\section*{The rate constant from transition path sampling by factorisation}

The rate constant $k_{AB}$ of a rare transition from a region $A$ to a region $B$ is the slope of a time correlation function $C(t)$ on a plateau. We derive this statement with a bound on its error and then split the slope into two factors. The first is an average over short paths that start in $A$ and visit $B$. The second is the exponential of a free-energy difference between two ensembles of paths, obtained by umbrella sampling of the end point. We then construct Monte Carlo moves for these ensembles, derive the statistical error, and evaluate every factor for a model of Na$^+$Cl$^-$ dissociation in water.

\subsection*{Premises and notation}

\textbf{P1 (dynamics).} The configuration $x_t$ follows a time-homogeneous Markov process. The probability density of going from $x$ to $y$ in a time $t$ is $K_t(x,y)$, and the equilibrium density at inverse thermal energy $\beta$ is $\rho(x)$. For discrete states, integrals over configurations are read as sums. A path $\mathbf{x}$ of length $T$ is the history $x_t$ for $0\le t\le T$; the letter $T$ denotes a time throughout. Paths whose starting point is drawn from $\rho$ have the normalised weight $\mathcal{P}[\mathbf{x}]$, and brackets $\langle\cdots\rangle$ without a subscript are averages with this weight.

\textbf{P2 (reversibility).} The dynamics obeys detailed balance,
\begin{equation}
\rho(x)\,K_t(x,y)=\rho(y)\,K_t(y,x).
\label{eq:db}
\end{equation}

\textbf{P3 (regions).} The regions $A$ and $B$ are disjoint, and they need not fill configuration space. The indicator $h_A(x)$ is 1 in $A$ and 0 elsewhere, and $h_B(x)$ is defined likewise. We abbreviate $h_B(x_t)$ to $h_B(t)$. The equilibrium populations $p_A=\langle h_A\rangle$ and $p_B=\langle h_B\rangle$ are positive.

\textbf{P4 (spectrum).} By Eq.~\eqref{eq:db}, the operator with kernel $K_t$ is self-adjoint in the scalar product $\langle fg\rangle=\int dx\,\rho fg$. We assume that it has a complete orthonormal set of real eigenfunctions,
\begin{equation}
\int dy\,K_t(x,y)\,\psi_n(y)=e^{-\gamma_n t}\,\psi_n(x),
\qquad 0=\gamma_0<\gamma_1<\gamma_2\le\cdots,
\label{eq:modes}
\end{equation}
with $\psi_0=1$. The expansion coefficients of the indicators are $a_n=\langle h_A\psi_n\rangle$ and $b_n=\langle h_B\psi_n\rangle$. We assume $a_1b_1<0$, which means that the slowest mode moves population between $A$ and $B$.

A fifth premise, the separation of time scales, is stated below, once the quantity that measures it has been derived.

\subsection*{The correlation function and its plateau}

The probability of finding the system in $B$ at time $t$, given that it was in $A$ at time 0, is
\begin{equation}
C(t)=\frac{\langle h_A(0)\,h_B(t)\rangle}{\langle h_A\rangle}
=\frac{1}{p_A}\int dx\,dy\;\rho(x)\,h_A(x)\,K_t(x,y)\,h_B(y).
\label{eq:C}
\end{equation}
Since the regions are disjoint, $C(0)=0$. Insert $h_B=\sum_n b_n\psi_n$ and use Eq.~\eqref{eq:modes} for the integral over $y$. The integral over $x$ then gives $a_n$. With $a_0=p_A$ and $b_0=p_B$,
\begin{equation}
C(t)=p_B+\frac{1}{p_A}\sum_{n\ge1}a_nb_n\,e^{-\gamma_n t}.
\label{eq:Cspec}
\end{equation}
Differentiating for $t>0$ and separating the slowest mode gives
\begin{equation}
\dot C(t)=k_{AB}\,e^{-\gamma_1t}+R(t),
\qquad
k_{AB}\equiv-\frac{\gamma_1a_1b_1}{p_A},
\label{eq:kdef}
\end{equation}
where the faster modes are collected in
\begin{equation}
R(t)=-\frac{1}{p_A}\sum_{n\ge2}\gamma_na_nb_n\,e^{-\gamma_nt}.
\label{eq:R}
\end{equation}
Equation~\eqref{eq:kdef} is our definition of the rate constant, which is positive by P4. Exchanging the roles of the regions defines $k_{BA}$, and the symmetry of the product $a_1b_1$ gives $p_Ak_{AB}=p_Bk_{BA}$.

To see that this is the rate constant of chemical kinetics, take the two-state limit, in which $p_A+p_B=1$ and $\psi_1$ is constant within each region. The conditions $\langle\psi_1\rangle=0$ and $\langle\psi_1^2\rangle=1$ fix the two constants, up to a common sign, as $\sqrt{p_B/p_A}$ in $A$ and $-\sqrt{p_A/p_B}$ in $B$. Hence $a_1=-b_1=\sqrt{p_Ap_B}$. Both indicators are now combinations of $\psi_0$ and $\psi_1$, so all higher coefficients vanish and
\begin{equation}
k_{AB}=\gamma_1p_B,\qquad k_{BA}=\gamma_1p_A,\qquad
C(t)=p_B\left(1-e^{-\gamma_1t}\right).
\label{eq:twostate}
\end{equation}
This $C(t)$ solves the first-order rate law $\dot C=k_{AB}(1-C)-k_{BA}C$ with $C(0)=0$.

Outside that limit we need a bound on $R(t)$. The function $\gamma e^{-\gamma t}$ has the derivative $(1-\gamma t)e^{-\gamma t}$ with respect to $\gamma$, so it decreases for $\gamma>1/t$. For $t\ge1/\gamma_2$, each factor $\gamma_ne^{-\gamma_nt}$ in Eq.~\eqref{eq:R} is therefore at most $\gamma_2e^{-\gamma_2t}$. An indicator equals its own square, so Bessel's inequality gives $\sum_{n\ge2}a_n^2\le p_A$ and $\sum_{n\ge2}b_n^2\le p_B$. The Cauchy--Schwarz inequality then gives $\sum_{n\ge2}|a_nb_n|\le\sqrt{p_Ap_B}$, and
\begin{equation}
|R(t)|\le\gamma_2\sqrt{\frac{p_B}{p_A}}\;e^{-\gamma_2t}.
\end{equation}
Combining this with $0\le1-e^{-\gamma_1t}\le\gamma_1t$ in Eq.~\eqref{eq:kdef}, we obtain for $t\ge1/\gamma_2$
\begin{equation}
\left|\frac{\dot C(t)}{k_{AB}}-1\right|\le\varepsilon(t)
\equiv\gamma_1t+\frac{\gamma_2}{k_{AB}}\sqrt{\frac{p_B}{p_A}}\;e^{-\gamma_2t}.
\label{eq:eps}
\end{equation}
The first term grows as the populations relax. The second decays as the fast modes die out.

\textbf{P5 (separation of time scales).} There is an interval $t_1\le t\le t_2$, with $t_1\ge1/\gamma_2$, on which $\varepsilon(t)\ll1$. This interval is the plateau. On it, $\dot C(t)$ equals $k_{AB}$ to within the relative error $\varepsilon(t)$. We choose the path length so that $T\ge t_2$.

\subsection*{Factorisation}

Define the path functional
\begin{equation}
H_B[\mathbf{x}]=\max_{0\le t\le T}h_B(x_t),
\end{equation}
which is 1 if the path visits $B$ at some time and 0 otherwise. The transition path ensemble consists of the paths that start in $A$ and visit $B$, with the relative weights that the dynamics gives them. The average of a path observable $O$ in this ensemble is
\begin{equation}
\langle O\rangle_{AB}
=\frac{\langle h_A(0)\,O\,H_B\rangle}{\langle h_A(0)\,H_B\rangle}.
\label{eq:AB}
\end{equation}
Its normalisation is related to the probability that a path started in $A$ visits $B$ within the time $T$,
\begin{equation}
V_T=\frac{\langle h_A(0)\,H_B\rangle}{\langle h_A\rangle},
\label{eq:V}
\end{equation}
which is positive whenever $C(t)>0$ for some $t\le T$.

The factorisation rests on an identity that holds path by path:
\begin{equation}
h_B(t)\,H_B=h_B(t)\qquad\text{for }0\le t\le T.
\label{eq:key}
\end{equation}
If $h_B(t)=0$, both sides vanish. If $h_B(t)=1$, the path visits $B$ at the time $t$, so $H_B=1$ and both sides equal 1.

Set $O=h_B(t)$ in Eq.~\eqref{eq:AB} and remove $H_B$ from the numerator by Eq.~\eqref{eq:key}. Dividing numerator and denominator by $\langle h_A\rangle$ gives
\begin{equation}
\langle h_B(t)\rangle_{AB}
=\frac{\langle h_A(0)\,h_B(t)\rangle}{\langle h_A(0)\,H_B\rangle}
=\frac{C(t)}{V_T}.
\label{eq:prop}
\end{equation}
Thus the transition path ensemble yields $C(t)$ on the whole interval $[0,T]$, up to a constant that does not depend on $t$. One value of $C$ fixes the constant. Choose a time $t'$ with $0<t'\le T$ and $C(t')>0$. Equation~\eqref{eq:prop} at $t'$ reads $V_T=C(t')/\langle h_B(t')\rangle_{AB}$, and substituting this back gives
\begin{equation}
C(t)=\frac{\langle h_B(t)\rangle_{AB}}{\langle h_B(t')\rangle_{AB}}\;C(t').
\label{eq:fact}
\end{equation}
The ensemble is defined by the fixed length $T$, so differentiation with respect to $t$ acts on the numerator alone:
\begin{equation}
\dot C(t)=\frac{\langle\dot h_B(t)\rangle_{AB}}{\langle h_B(t')\rangle_{AB}}\;C(t'),
\qquad
\langle\dot h_B(t)\rangle_{AB}\equiv\frac{d}{dt}\langle h_B(t)\rangle_{AB}.
\label{eq:slope}
\end{equation}
Along a single path $h_B(t)$ jumps between 0 and 1, which is why the dot is defined as the derivative of the average.

Three consequences follow. First, Eqs.~\eqref{eq:fact} and \eqref{eq:slope} used P1 and P3 and no separation of time scales; P5 enters when $\dot C$ is identified with $k_{AB}$. Second, the left side of Eq.~\eqref{eq:slope} contains neither $T$ nor $t'$, so the product on the right is independent of both. In particular, $t'$ may lie before the plateau. Third, the ensemble has to retain paths that enter $B$ and leave again. With $h_B(T)$ in place of $H_B$, the numerator of Eq.~\eqref{eq:prop} would be $\langle h_A(0)h_B(t)h_B(T)\rangle$, which lacks the paths that are in $B$ at $t$ and outside it at $T$.

\subsection*{The second factor as a free energy}

It remains to find $C(t')$, for which paths of length $t'$ suffice. Take an order parameter $q(x)$ such that $B$ is an interval of $q$. Introduce a sequence of intervals of $q$, called windows, with indicators $\theta_0,\theta_1,\dots,\theta_m$. The first window is the whole range, $\theta_0=1$, and the last is the product region, $\theta_m=h_B$. For each window define a partition function and an average over paths that start in $A$ and end in that window:
\begin{equation}
Z_j=\langle h_A(0)\,\theta_j(t')\rangle,
\qquad
\langle O\rangle_j=\frac{\langle h_A(0)\,O\,\theta_j(t')\rangle}{Z_j}.
\end{equation}
The indicator $\theta_j$ is the Boltzmann factor of an umbrella potential that acts on the end point and is zero inside the window and infinite outside. Since $Z_0=p_A$ and $Z_m=\langle h_A(0)h_B(t')\rangle$, Eq.~\eqref{eq:C} becomes
\begin{equation}
C(t')=\frac{Z_m}{Z_0}=e^{-\beta W(t')},
\qquad
W(t')\equiv-\frac{1}{\beta}\ln\frac{Z_m}{Z_0}.
\label{eq:W}
\end{equation}
Here $W(t')$ is the free-energy cost of confining the end point to $B$ while the starting point is held in $A$. It is a free energy of paths and depends on their length. Because $C(t')\le1$, it is non-negative.

Require that neighbouring windows overlap, so that the weight
\begin{equation}
Z_{j,j+1}=\langle h_A(0)\,\theta_j(t')\,\theta_{j+1}(t')\rangle
\end{equation}
is positive. This weight can be measured from either side: $\langle\theta_{j+1}(t')\rangle_j=Z_{j,j+1}/Z_j$ and $\langle\theta_j(t')\rangle_{j+1}=Z_{j,j+1}/Z_{j+1}$. It cancels in the quotient of the two averages, leaving $Z_{j+1}/Z_j$. The product of these quotients telescopes to $Z_m/Z_0$, so
\begin{equation}
e^{-\beta W(t')}=\prod_{j=0}^{m-1}
\frac{\langle\theta_{j+1}(t')\rangle_j}{\langle\theta_j(t')\rangle_{j+1}}.
\label{eq:windows}
\end{equation}
If the windows are nested, each lying inside the one before, every denominator equals 1. Then
\begin{equation}
\beta W(t')=-\sum_{j=0}^{m-1}\ln f_j,
\qquad f_j=\langle\theta_{j+1}(t')\rangle_j,
\label{eq:nested}
\end{equation}
where $f_j$ is the fraction of the paths of window $j$ that end in window $j+1$.

\subsection*{The rate constant}

Equations~\eqref{eq:eps}, \eqref{eq:slope} and \eqref{eq:W} together give the result. Under P1 to P5, for $t$ on the plateau and $0<t'\le T$ with $C(t')>0$,
\begin{equation}
\boxed{\;k_{AB}\simeq\dot C(t)
=\frac{\langle\dot h_B(t)\rangle_{AB}}{\langle h_B(t')\rangle_{AB}}\;
e^{-\beta W(t')}\;}
\label{eq:result}
\end{equation}
and the relative error of the first relation is at most $\varepsilon(t)$.

To avoid differentiating sampled data, replace the derivative by the mean slope across the plateau. This defines the estimate
\begin{equation}
k_{\mathrm{est}}=\nu\,e^{-\beta W(t')},
\qquad
\nu=\frac{\langle h_B(t_2)\rangle_{AB}-\langle h_B(t_1)\rangle_{AB}}
{(t_2-t_1)\,\langle h_B(t')\rangle_{AB}}.
\label{eq:est}
\end{equation}
By Eq.~\eqref{eq:fact}, $k_{\mathrm{est}}=[C(t_2)-C(t_1)]/(t_2-t_1)$. By the mean value theorem this equals $\dot C$ at some time between $t_1$ and $t_2$. The function $\varepsilon(t)$ is convex, being the sum of a linear function and a decaying exponential, so its maximum on the interval lies at an end. Therefore
\begin{equation}
\left|\frac{k_{\mathrm{est}}}{k_{AB}}-1\right|
\le\max\{\varepsilon(t_1),\varepsilon(t_2)\}.
\label{eq:bias}
\end{equation}

\subsection*{Sampling the path ensembles}

Each ensemble above has a weight proportional to $\chi[\mathbf{x}]\,\mathcal{P}[\mathbf{x}]$, where $\chi$ is 0 or 1. For the transition path ensemble $\chi=h_A(0)H_B$, and for window $j$ it is $\chi=h_A(0)\theta_j(t')$. One Monte Carlo scheme therefore serves for all of them.

Choose a time $s$ uniformly along the current path, and choose the forward or backward direction with equal probability. The time $s$ divides the path into a past $\mathbf{x}^-$ and a future $\mathbf{x}^+$. By the Markov property these are independent once $x_s$ is given:
\begin{equation}
\mathcal{P}[\mathbf{x}]=\rho(x_s)\,
\mathcal{P}[\mathbf{x}^-|x_s]\,\mathcal{P}[\mathbf{x}^+|x_s].
\label{eq:split}
\end{equation}
A forward shot keeps the past and generates a new future $\mathbf{y}^+$ by running the dynamics from $x_s$ with fresh random numbers. The trial path $\mathbf{y}$ is proposed with probability $g(\mathbf{x}\to\mathbf{y})=\mathcal{P}[\mathbf{y}^+|x_s]$, so that
\begin{equation}
\mathcal{P}[\mathbf{x}]\,g(\mathbf{x}\to\mathbf{y})
=\rho(x_s)\,\mathcal{P}[\mathbf{x}^-|x_s]\,
\mathcal{P}[\mathbf{x}^+|x_s]\,\mathcal{P}[\mathbf{y}^+|x_s].
\label{eq:shoot}
\end{equation}
The right side is symmetric under the exchange of $\mathbf{x}$ and $\mathbf{y}$.

A backward shot keeps the future and draws a new past from $\mathcal{P}[\mathbf{y}^-|x_s]$. To see how to generate it, divide $[0,s]$ into $n$ steps of length $\delta$, with configurations $z_0,\dots,z_n=x_s$. Applying Eq.~\eqref{eq:db} once for each step gives
\begin{equation}
\rho(z_0)\prod_{i=0}^{n-1}K_\delta(z_i,z_{i+1})
=\rho(z_n)\prod_{i=0}^{n-1}K_\delta(z_{i+1},z_i).
\end{equation}
A past conditioned on $x_s$ is thus distributed like an ordinary run of duration $s$ started from $x_s$ and read in reverse order. Equation~\eqref{eq:shoot} then holds with past and future interchanged.

Accept the trial path if $\chi[\mathbf{y}]=1$; otherwise count the old path again. The probability flow from $\mathbf{x}$ to $\mathbf{y}$ is proportional to $\chi[\mathbf{x}]\,\chi[\mathbf{y}]\,\mathcal{P}[\mathbf{x}]\,g(\mathbf{x}\to\mathbf{y})$, which is symmetric for each choice of $s$ and direction. The moves therefore obey detailed balance with respect to $\chi\mathcal{P}$. We assume that they connect all paths of the ensemble. The ergodic theorem for Markov chains then ensures that averages along the sequence of paths converge to the ensemble averages.

\subsection*{Statistical error}

Assume nested windows, separate and independent runs for the different ensembles, and $N$ independent paths in each. We work to first order in the fluctuations of the sample means.

The number of paths of window $j$ that end in window $j+1$ is binomial, so the estimate of $f_j$ has variance $f_j(1-f_j)/N$. Since $\delta\ln f_j=\delta f_j/f_j$, its logarithm has variance $(1-f_j)/(Nf_j)$.

For the first factor, write $X=h_B(t_2)-h_B(t_1)$ and $Y=h_B(t')$. These are measured on the same paths and are correlated. The fluctuation of $\ln\nu$ is the sample mean of $X/\langle X\rangle_{AB}-Y/\langle Y\rangle_{AB}$, a variable whose expectation is zero. Adding the variances of the independent runs in $\ln k_{\mathrm{est}}=\ln\nu+\sum_j\ln f_j$ gives the squared relative standard error
\begin{equation}
\sigma^2=\frac{1}{N}\left\langle\left(\frac{X}{\langle X\rangle_{AB}}
-\frac{Y}{\langle Y\rangle_{AB}}\right)^{2}\right\rangle_{AB}
+\frac{1}{N}\sum_{j=0}^{m-1}\frac{1-f_j}{f_j}.
\label{eq:var}
\end{equation}

The second term, which we call $\sigma_W^2$, shows what the windows gain. Suppose that their edges are placed so that all fractions are equal, $f_j=e^{-\beta W/m}$, and that a total of $N_{\mathrm{tot}}=mN$ paths is shared among them. Then
\begin{equation}
\sigma_W^2=\frac{m^2\left(e^{\beta W/m}-1\right)}{N_{\mathrm{tot}}}.
\label{eq:cost}
\end{equation}
Direct counting of the paths that end in $B$ is the case $m=1$, with variance $(e^{\beta W}-1)/N_{\mathrm{tot}}$. If $\beta W$ is a whole number and we choose $m=\beta W$, the variance is $(e-1)(\beta W)^2/N_{\mathrm{tot}}$. The number of independent paths needed for a given precision then grows as the square of $\beta W$ instead of exponentially.

\subsection*{Illustration: a model of Na$^+$Cl$^-$ dissociation in water}

We describe the ion pair at 300 K by its separation $r$, and we assume that $r$ by itself follows a Markov process. Water enters through a potential of mean force and a relative diffusion coefficient. All parameters of this model are assumed, and the results are those of the model. The potential of mean force is
\begin{equation}
w(r)=w_0\left[\left(\frac{r-r_{\mathrm b}}{d}\right)^2-1\right]^2,
\end{equation}
with the assumed values $w_0$ = 15 kJ/mol, $r_{\mathrm b}$ = 0.38 nm and $d$ = 0.1 nm, so that $\beta w_0$ = 6.01. The minimum at 0.28 nm represents the contact pair, and the minimum at 0.48 nm represents the solvent-separated pair. Dissociation here means passage from the first to the second. Region $A$ is $r\le$ 0.32 nm and region $B$ is $r\ge$ 0.44 nm.

The separation takes the 15 values $r_i=r_0+i\ell$, $i=0,\dots,14$, with assumed $r_0$ = 0.24 nm and $\ell$ = 0.02 nm. The equilibrium weights, which include the area of the spherical shell, and the rates of jumps from $i$ to a neighbouring site are
\begin{equation}
\rho_i\propto r_i^2\,e^{-\beta w(r_i)},
\qquad
L_{i,i\pm1}=\frac{D}{\ell^2}\sqrt{\frac{\rho_{i\pm1}}{\rho_i}},
\end{equation}
with an assumed diffusion coefficient $D$ = 2 nm$^2$/ns. No jumps lead beyond the end sites, and the diagonal elements make each row of the matrix $L$ sum to zero. Then $K_t=e^{Lt}$. Premise P2 holds because $\rho_iL_{ij}=(D/\ell^2)\sqrt{\rho_i\rho_j}$ is symmetric for neighbouring sites. With finitely many states, the path averages needed here follow from products of matrices, so we can evaluate the quantities to which the Monte Carlo runs converge.

\textbf{First factor.} We take $t'$ = 1 ps, $t_1$ = 3 ps and $t_2=T$ = 4 ps. To keep track of $H_B$, attach to the system a flag that switches from 0 to 1 at the first entry into $B$. Then $H_B$ is the value of the flag at time $T$. Let $\Pi$ be the diagonal matrix with entries $h_B(r_i)$, and let $Q=1-\Pi$. In blocks ordered by the flag, the rate matrix of the flagged process and the projector on $B$ are
\begin{equation}
G=\begin{pmatrix}QLQ&QL\Pi\\0&L\end{pmatrix},
\qquad
\tilde\Pi=\begin{pmatrix}\Pi&0\\0&\Pi\end{pmatrix}.
\end{equation}
The upper right block holds the jumps that enter $B$ for the first time. Let $u$ be the row vector with entries $\rho_ih_A(r_i)/p_A$. The flagged process starts from $\tilde u=(u,0)$. Let $v$ be the column vector whose entries are 0 for flag 0 and 1 for flag 1. The definitions \eqref{eq:AB} and \eqref{eq:V} become
\begin{equation}
V_T=\tilde u\,e^{GT}v,
\qquad
\langle h_B(t)\rangle_{AB}=\frac{\tilde u\,e^{Gt}\,\tilde\Pi\,e^{G(T-t)}\,v}{V_T}.
\end{equation}
The two-time averages in Eq.~\eqref{eq:var} follow by inserting $\tilde\Pi$ at both times. Of the paths that start in $A$, 1.67\,\% visit $B$ within $T$. Among these, the fraction found in $B$ is:
\begin{center}
\begin{tabular}{ccc}
Time & $t$ (ps) & $\langle h_B(t)\rangle_{AB}$\\
\hline
$t'$ & 1 & 0.1405\\
$t_1$ & 3 & 0.7017\\
$t_2=T$ & 4 & 0.9820
\end{tabular}
\end{center}
The last entry is below 1 because some paths have left $B$ again by the time $T$. Equation~\eqref{eq:est} gives $\nu$ = 1.99 ps$^{-1}$.

\textbf{Second factor.} We take $q=r$ and $m=3$, with nested windows that extend from a lower edge to the largest separation. The end points of paths of length $t'$ have the distribution $u\,e^{Lt'}$, and summing it over the windows gives the fractions $f_j$:
\begin{center}
\begin{tabular}{cccc}
$j$ & Lower edge of window $j+1$ (nm) & $f_j$ & $-\ln f_j$\\
\hline
0 & 0.32 & 0.0740 & 2.60\\
1 & 0.36 & 0.0940 & 2.36\\
2 & 0.44 & 0.337 & 1.09
\end{tabular}
\end{center}
By Eq.~\eqref{eq:nested}, $\beta W(t')$ = 6.06. This corresponds to $W(t')$ = 15.1 kJ/mol and to $C(t')$ = 0.234\,\%.

\textbf{Rate constant.} The product of the two factors is
\begin{equation}
k_{\mathrm{est}}=\nu\,e^{-\beta W(t')}=4.67\ \mathrm{ns}^{-1},
\end{equation}
or $1/k_{\mathrm{est}}$ = 214 ps.

We compare this with the definition \eqref{eq:kdef}. The symmetric matrix with entries $-\sqrt{\rho_i}\,L_{ij}/\sqrt{\rho_j}$ has the eigenvalues $\gamma_n$ and the eigenvectors $\sqrt{\rho_i}\,\psi_n(r_i)$. Its diagonalisation gives $\gamma_1$ = 6.52 ns$^{-1}$ and $\gamma_2$ = 4.13 ps$^{-1}$, so that $t_1>1/\gamma_2$. With $p_A$ = 0.259 and $a_1b_1$ = −0.190, it yields $k_{AB}$ = 4.78 ns$^{-1}$. With $p_B$ = 0.731, Eq.~\eqref{eq:eps} gives $\varepsilon(t_1)$ = 2.6\,\% and $\varepsilon(t_2)$ = 2.6\,\%, so P5 is satisfied. The estimate lies 2.3\,\% below $k_{AB}$, within the bound \eqref{eq:bias}. The slow relaxation accounts for this difference, since the mean of $k_{AB}e^{-\gamma_1t}$ over the plateau is 4.67 ns$^{-1}$.

Compared with its slowest mode $k_{AB}e^{-\gamma_1t}$ on a logarithmic time axis, the exact slope $\dot C(t)$ of the model starts far lower and joins it once the fast modes, with lifetimes of at most $1/\gamma_2$ = 0.24 ps, have died out. Between $t_1$ = 3 ps and $t_2$ = 4 ps both curves lie just below the horizontal line at $k_{AB}$, which is the plateau. At later times they fall together as the populations relax on the time scale $1/\gamma_1$ = 153 ps.

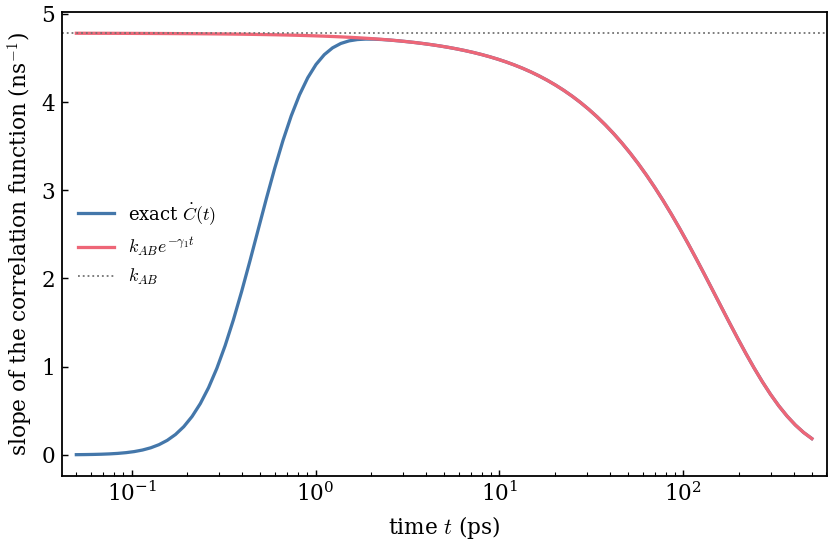

Finally, suppose that each ensemble is represented by $N$ = 10000 independent paths. Equation~\eqref{eq:var} gives relative standard errors of 3.3\,\% for $\nu$ and 4.9\,\% for $e^{-\beta W(t')}$. Direct counting with the same $3N$ paths of length $t'$ would give the larger error of 12\,\% for the second factor. With the windows, the estimate $k_{\mathrm{est}}$ = 4.67 ns$^{-1}$ has a relative standard error of 5.9\,\%.